# Stiff-limit error of reaction-diffusion operator splitting

## Question

Iron in boron-doped silicon at 100 °C is modelled by a mobile concentration $m(x,t)$ and an immobile concentration $s(x,t)$ of iron-boron pairs. The boron is uniform and in such excess that capture and release are first-order processes with constant rates $\nu_c$ and $\nu_r$. There is no drift. With $c=m+s$, $r=\nu_c+\nu_r$ and $p=\nu_r/r$, where $0<p<1$,

$$
\partial_t m=D_m\partial_x^2m+r(pc-m),\qquad
\partial_t s=-r(pc-m).
$$

A solver alternates a reaction step and an exact diffusion step, each of length $h$. In the stiff limit, $rh\to\infty$ at fixed $h$, each reaction step fully restores the mobile fraction $p$.

For a mode $\cos kx$ of the total concentration, define

$$
a=D_mk^2,\qquad q=ah>0.
$$

Show by two methods that the mode is multiplied per step by

$$
G=1-p\left(1-e^{-q}\right),
$$

and that for small $q$ its decay rate is too low by the fraction $(1-p)q/2$. The reference is the unsplit model in the limit $r\to\infty$. Then evaluate the error for an assumed mobile fraction $p=$ 0.5 and an assumed mobile diffusivity $D_m=$ 10⁻¹² cm²/s.

**Convention.** The split decay rate is $\gamma_h=-(\ln G)/h$, the reference rate is $\gamma$, and the fractional deficit is $\delta=1-\gamma_h/\gamma$.

## Route 1: matrices acting on mode amplitudes (7 marks)

**Reference rate.** Let $m$ and $s$ now denote the amplitudes of $\cos kx$. The unsplit equations become

$$
\frac{d}{dt}\begin{pmatrix}m\\s\end{pmatrix}
=\begin{pmatrix}-a-r(1-p)&rp\\ r(1-p)&-rp\end{pmatrix}
\begin{pmatrix}m\\s\end{pmatrix}.
$$

The matrix has trace $-(a+r)$ and determinant $apr$. Its eigenvalues $-\gamma$ therefore satisfy $\gamma^2-(a+r)\gamma+apr=0$. The smaller root is

$$
\gamma=\frac{2apr}{a+r+\sqrt{(a+r)^2-4apr}}\;\longrightarrow\;pa
\qquad(r\to\infty).
$$

The two roots add up to $a+r$, so the other one grows without bound and its contribution dies out at any fixed $t>0$. The reference factor per step is $e^{-pq}$.

**Split step.** The reaction alone conserves $c$ and gives $m(h)=pc+[m(0)-pc]e^{-rh}$. In the stiff limit the reaction and diffusion steps are thus the matrices

$$
R=\begin{pmatrix}p&p\\1-p&1-p\end{pmatrix},\qquad
E=\begin{pmatrix}e^{-q}&0\\0&1\end{pmatrix}.
$$

After a reaction step the amplitudes are $pc$ and $(1-p)c$. Diffusion multiplies the first by $e^{-q}$ and leaves the second unchanged, so the new total is

$$
c'=\left[pe^{-q}+1-p\right]c=Gc .
$$

In matrix form, $ER$ has eigenvalues $0$ and $G$.

**Small steps.** Put $z=p(1-e^{-q})=pq-pq^2/2+O(q^3)$. Then

$$
-\ln G=-\ln(1-z)=z+\frac{z^2}{2}+O(z^3)
=pq-\frac{p(1-p)}{2}q^2+O(q^3).
$$

Division by $\gamma h=pq$ gives

$$
\boxed{\;\delta=\frac{(1-p)q}{2}+O(q^2)\;}
$$

**Consequence for symmetric splitting.** A reaction half-step also becomes $R$ in the stiff limit. The symmetric step is then $RER=GR$, which has the same factor $G$. Placing reaction half-steps on both sides of diffusion leaves the first-order error in place.

## Route 2: statistics of the mobile time (7 marks)

**From mobile time to decay.** Follow one iron atom. If it is mobile for a total time $T$, its displacement $X$ is Gaussian with mean zero and variance $2D_mT$. Hence the average of $\cos kX$ at given $T$ is $e^{-aT}$. The distribution of $X$ is even, so the mode is multiplied by the average $\langle e^{-aT}\rangle$.

**Reference rate.** Let $B(t)=1$ when the atom is mobile and $B(t)=0$ when it is trapped. The probability $P$ of being mobile obeys $\dot P=r(p-P)$. For an atom that starts in reaction equilibrium, the mean of $B$ is $p$, and the covariance at two times separated by $\tau\ge0$ is

$$
p\left[p+(1-p)e^{-r\tau}\right]-p^2=p(1-p)e^{-r\tau}.
$$

Over a duration $t$ the mobile time has mean $pt$ and variance

$$
\operatorname{Var}T=2\int_0^t(t-\tau)\,p(1-p)e^{-r\tau}\,d\tau
=2p(1-p)\left[\frac{t}{r}-\frac{1-e^{-rt}}{r^2}\right].
$$

This vanishes as $r\to\infty$. For $T\ge0$ the slope of $e^{-aT}$ has magnitude at most $a$, so

$$
\left|\langle e^{-aT}\rangle-e^{-apt}\right|
\le a\,\langle|T-pt|\rangle\le a\sqrt{\operatorname{Var}T}\to0 .
$$

The reference rate is therefore $\gamma=pa$.

**Split step.** The solver freezes the state of each atom during a diffusion step. The mobile time in that step is $h$ with probability $p$ and $0$ with probability $1-p$. Averaging gives

$$
\langle e^{-aT}\rangle=(1-p)+pe^{-q}=G .
$$

Full restoration makes the states in successive steps independent, so $n$ steps give $G^n$. The mobile time per step now has variance $p(1-p)h^2$, whereas in the reference this variance is zero.

**Exact deficit.** Define $\Gamma(u)=-\ln(1-p+pe^{-u})$. Its derivatives are

$$
\Gamma'(u)=w(u)=\frac{pe^{-u}}{1-p+pe^{-u}},\qquad
\Gamma''(u)=-w(u)\left[1-w(u)\right].
$$

Since $\Gamma(0)=0$ and $\Gamma'(0)=p$, Taylor's theorem with integral remainder gives

$$
\gamma_hh=\Gamma(q)=pq-\int_0^q(q-u)\,w(u)\left[1-w(u)\right]du,
$$

$$
\delta=\frac{1}{pq}\int_0^q(q-u)\,w(u)\left[1-w(u)\right]du .
$$

The integrand is positive for $0\le u<q$, so the split rate is too low for every $q>0$. For small $q$, $w(1-w)=p(1-p)+O(u)$. The integral is then $p(1-p)q^2/2+O(q^3)$, and again

$$
\boxed{\;\delta=\frac{(1-p)q}{2}+O(q^2)\;}
$$

**Bound for $p=1/2$.** Because $w(1-w)\le1/4$, the exact deficit obeys $\delta\le q/4$. In this case the leading term is an upper bound.

The plot below shows the exact deficit and its leading term against $q$ at fixed $p=1/2$. The two merge at small $q$, while at larger $q$ the exact deficit falls increasingly below the straight line.

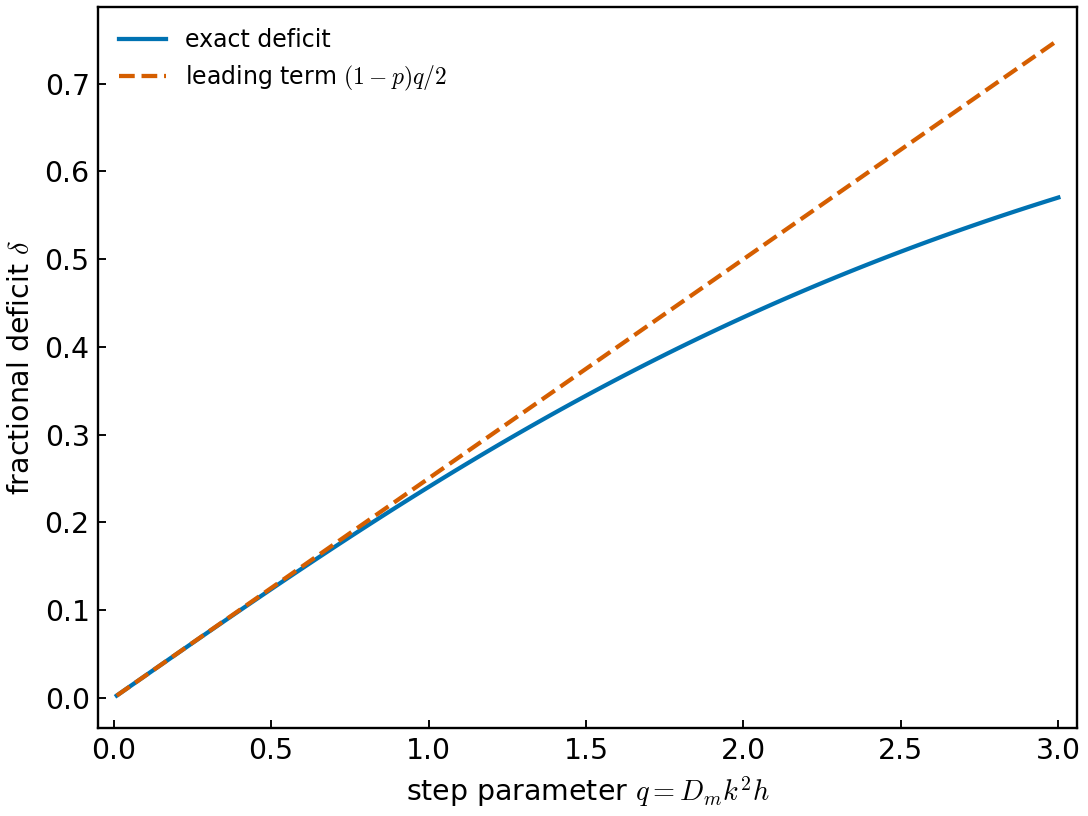

## Numerical evaluation (4 marks)

Take a mode of wavelength 1000 nm and a step $h=$ 40 s. The temperature enters through the assumed $p$ and $D_m$, so the results below belong to the model.

| Quantity | Value |
|---|---|
| $q=D_mk^2h$ | 0.158 |
| Split factor $G$ | 0.927 |
| Reference factor $e^{-pq}$ | 0.924 |
| Reference rate $\gamma$ | 0.00197 s⁻¹ |
| Split rate $\gamma_h$ | 0.00190 s⁻¹ |
| Exact deficit $\delta$ | 0.0394 |
| Leading term $(1-p)q/2$ | 0.0395 |

After 20 steps the split solver retains a fraction 0.219 of the initial amplitude, while the reference retains 0.206. The split profile is therefore less smoothed.

To keep the deficit at or below 0.01, set the leading term equal to that tolerance:

$$
h=\frac{2\,\delta_{\max}}{(1-p)D_mk^2}.
$$

This gives $h=$ 10.1 s. The bound for $p=1/2$ guarantees that the exact deficit meets the tolerance at this step.

## What each route assumes (2 marks)

**Both routes** take constant $D_m$, $r$ and $p$, immobile pairs, no drift, exact diffusion steps and complete reaction steps. The domain is unbounded or periodic with a period that admits the mode. The small-step formula further requires $q\to0$ at fixed $p$.

**Route 1** assumes linear rate equations for the concentrations, so that each Fourier mode evolves separately. It uses amplitudes and needs no probabilistic description of single atoms. Its reference rate is the slow eigenvalue, whatever the initial division between mobile and trapped iron.

**Route 2** assumes independent atoms, Gaussian displacements while mobile, and memoryless switching between the two states. Its reference calculation starts from reaction equilibrium. In return, it gives the sign of the error for every $q>0$ and traces the error to the variance of the mobile time.